Switching time of a perpendicular macrospin from a pre-tilted start

I want the time a constant current needs to bring a perpendicular free layer from a known tilt to the equator, at zero temperature. A transverse field pulse leaves the magnetisation at θ₀ = 20° from +z. I set t = 0 when that field has gone and the current is on.

Conventions

m is the unit magnetisation, θ its angle from +z, φ its azimuth and u = cos θ. The anisotropy field is H = Hk u z, with Hk > 0 the effective value after demagnetisation. γ > 0 is the gyromagnetic ratio in rad/(s T), α > 0 is the Gilbert damping, and a dot means d/dt. I start from

ṁ = −γμ₀ m×H + α m×ṁ + T,  T = γμ₀ a m×(m×z).

Here a > 0 is the spin-torque field. This polarity pushes m away from +z. Constant efficiency means that a is proportional to the current I and independent of θ. I define

i = a/(αHk),  τ = αγμ₀Hk t/(1+α²).

Both routes below give dθ/dτ = (i − cos θ) sin θ. Near θ = 0 this is dθ/dτ = (i − 1)θ, so the +z state loses stability at i = 1. That current is Ic0, and therefore i = I/Ic0. I take i > 1 and 0 < u₀ < 1, with u₀ = cos θ₀.

The result to derive, for the scaled time τ₀ to the equator, is

τ₀ = −ln(1−u₀)/[2(i−1)] + ln(1+u₀)/[2(i+1)] + ln[(i−u₀)/i]/(i²−1).   (A)

Route 1: project on z, then use partial fractions

I first remove ṁ from the right-hand side. Since |m| = 1, m·ṁ = 0 and m×(m×ṁ) = −ṁ. Taking m× of the equation of motion gives

m×ṁ = −γμ₀ m×(m×H) − αṁ + m×T.

I put this into the damping term and collect ṁ:

(1+α²)ṁ = −γμ₀ m×H − αγμ₀ m×(m×H) + T + α m×T.

Now I take the z component, term by term.

– m×H is perpendicular to z, because H lies along z. It contributes nothing.
– m×(m×z) = u m − z has z component u² − 1. The damping term therefore gives +αγμ₀Hk u(1−u²).
– By the same identity, T gives −γμ₀ a(1−u²).
– m×T = −γμ₀ a m×z is perpendicular to z. It contributes nothing.

With a = iαHk, the sum is

(1+α²) du/dt = −αγμ₀Hk (i−u)(1−u²),

or du/dτ = −(i−u)(1−u²). The azimuth has dropped out. Since du/dτ = −sin θ dθ/dτ, this is the angular equation stated above.

For 0 ≤ u ≤ u₀ the right-hand side is negative, so u falls steadily to zero. I separate variables:

τ₀ = ∫₀^u₀ du/[(i−u)(1−u)(1+u)].

The integrand splits as A/(1−u) + B/(1+u) + C/(i−u). Multiplying by each factor in turn and setting u to its root gives

u = 1: A = 1/[2(i−1)]
u = −1: B = 1/[2(i+1)]
u = i: C = 1/(1−i²) = −1/(i²−1).

The three integrals from 0 to u₀ are −A ln(1−u₀), B ln(1+u₀) and −C ln[(i−u₀)/i]. Their sum is (A).

Route 2: complex tangent plane and a logarithmic angle

This time I go back to the original equation and do no vector elimination. At m, the tangent plane has unit vectors e_θ and e_φ. I write a tangent vector as a complex number, its e_θ component plus j times its e_φ component, with j² = −1. Because m×e_θ = e_φ and m×e_φ = −e_θ, the operation m× is multiplication by j.

The velocity becomes V = θ̇ + j sin θ φ̇. The tangential part of z is −sin θ, so the tangential part of H is −Hk cos θ sin θ. The torque T becomes γμ₀ a j²(−sin θ) = γμ₀ a sin θ. The equation of motion is then

(1 − jα)V = γμ₀ sin θ (a + jHk cos θ).

I divide by sin θ and introduce x = ln tan(θ/2), for which dx/dθ = 1/sin θ. Then V/sin θ = ẋ + jφ̇, and

ẋ + jφ̇ = γμ₀ (a + jHk cos θ)(1 + jα)/(1+α²).

The real part is ẋ = γμ₀(a − αHk cos θ)/(1+α²), or dx/dτ = i − cos θ. From tan(θ/2) = eˣ I get cos θ = −tanh x and sin θ = 1/cosh x. Hence

dx/dτ = i + tanh x.

The equator is x = 0 and the start is x₀ = ln tan(θ₀/2) < 0. The time is

τ₀ = ∫ cosh x dx/(i cosh x + sinh x), from x₀ to 0.

Let D = i cosh x + sinh x, so that D′ = i sinh x + cosh x. I look for constants with cosh x = P D + Q D′. Matching cosh x and sinh x gives iP + Q = 1 and P + iQ = 0, so P = i/(i²−1) and Q = −1/(i²−1). The integrand is P + Q D′/D, with antiderivative (i x − ln D)/(i²−1). Between the limits,

τ₀ = [−i x₀ + ln D(x₀) − ln i]/(i²−1).

To return to u₀ I use x₀ = ½ ln[(1−u₀)/(1+u₀)] and D(x₀) = (i−u₀)/√(1−u₀²):

τ₀ = {(i/2) ln[(1+u₀)/(1−u₀)] − ½ ln(1−u₀²) + ln[(i−u₀)/i]}/(i²−1).

The coefficient of ln(1+u₀) is (i−1)/[2(i²−1)] = 1/[2(i+1)]. That of ln(1−u₀) is −(i+1)/[2(i²−1)] = −1/[2(i−1)]. This is (A) again.

The imaginary part gives the precession as a by-product: dφ/dτ = (cos θ + α²i)/α. Integrating dx/dτ = i − cos θ gives ∫cos θ dτ = iτ₀ + x₀, so the azimuth advances by

Δφ = (iτ₀ + x₀)/α + αiτ₀.

Numbers for the tilted layer

I use a model free layer with assumed damping α = 0.01, assumed anisotropy field μ₀Hk = 0.4 T and assumed g factor 2, with γ = gμB/ħ. The unit of time (1+α²)/(αγμ₀Hk) is 1.42 ns.

At i = 2 and θ₀ = 20°, the three terms of (A) are 1.40, 0.110 and −0.212. Their sum is τ₀ = 1.30, which is t₀ = 1.85 ns. On the way m makes 13.9 turns about z.

The same tilt at other overdrives:

i = 1.5: t₀ = 3.06 ns
i = 3: t₀ = 1.05 ns
i = 5: t₀ = 0.565 ns

The time falls with i because the integrand of Route 1 does so at every u in the range. It also falls with the tilt, since a smaller u₀ shortens the range of a positive integrand. Starting from 2° at i = 2, the model needs 5.10 ns, so the larger pre-tilt saves 3.25 ns.

Overdrive i runs from 1.5 to 5 in the plot of t₀ for starts at θ₀ = 2° and 20°, with α = 0.01, μ₀Hk = 0.4 T and g = 2 held fixed. Both curves fall as i rises, and the gap between them narrows, so the pre-tilt saves the most time at low overdrive.

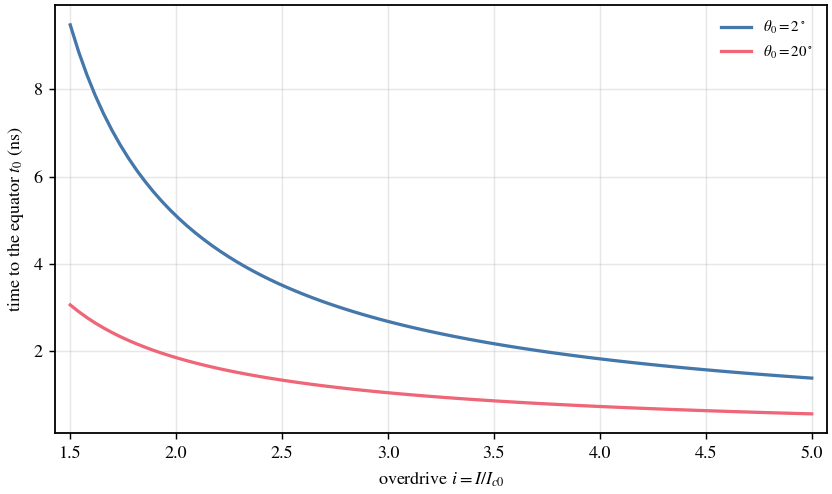

The equator time also sets the pulse length. With the current off, du/dτ = u(1−u²), so u keeps its sign and |u| grows towards 1. A pulse that ends before t₀ lets m return to +z. One that ends after t₀ leaves m to relax to −z, without further current.

What each route assumes

Both routes share the physical premises: one rigid macrospin, uniaxial anisotropy along z, spin polarisation along z, constant α, constant current from t = 0, and an efficiency independent of angle. There is no thermal field, no field-like torque and no applied field left after the tilting pulse. Both need θ₀ > 0, because m = +z is a stationary point.

Route 1 assumes, beyond this, that the z components close on themselves. The axial symmetry supplies that, and the azimuth is never needed. Its partial fractions require three distinct roots, hence i ≠ 1, and the path to the equator requires i > u₀. Both follow from i > 1.

Route 2 assumes that m stays off the poles, where x diverges and the tangent basis is undefined. The path from θ₀ to the equator satisfies this. It uses the axial symmetry when it turns the real part into an equation for x alone. Its decomposition requires i² ≠ 1, and ln D requires D > 0, which holds because D = (i − cos θ)/sin θ and i > 1. It keeps the azimuth throughout, which is why it also yields Δφ.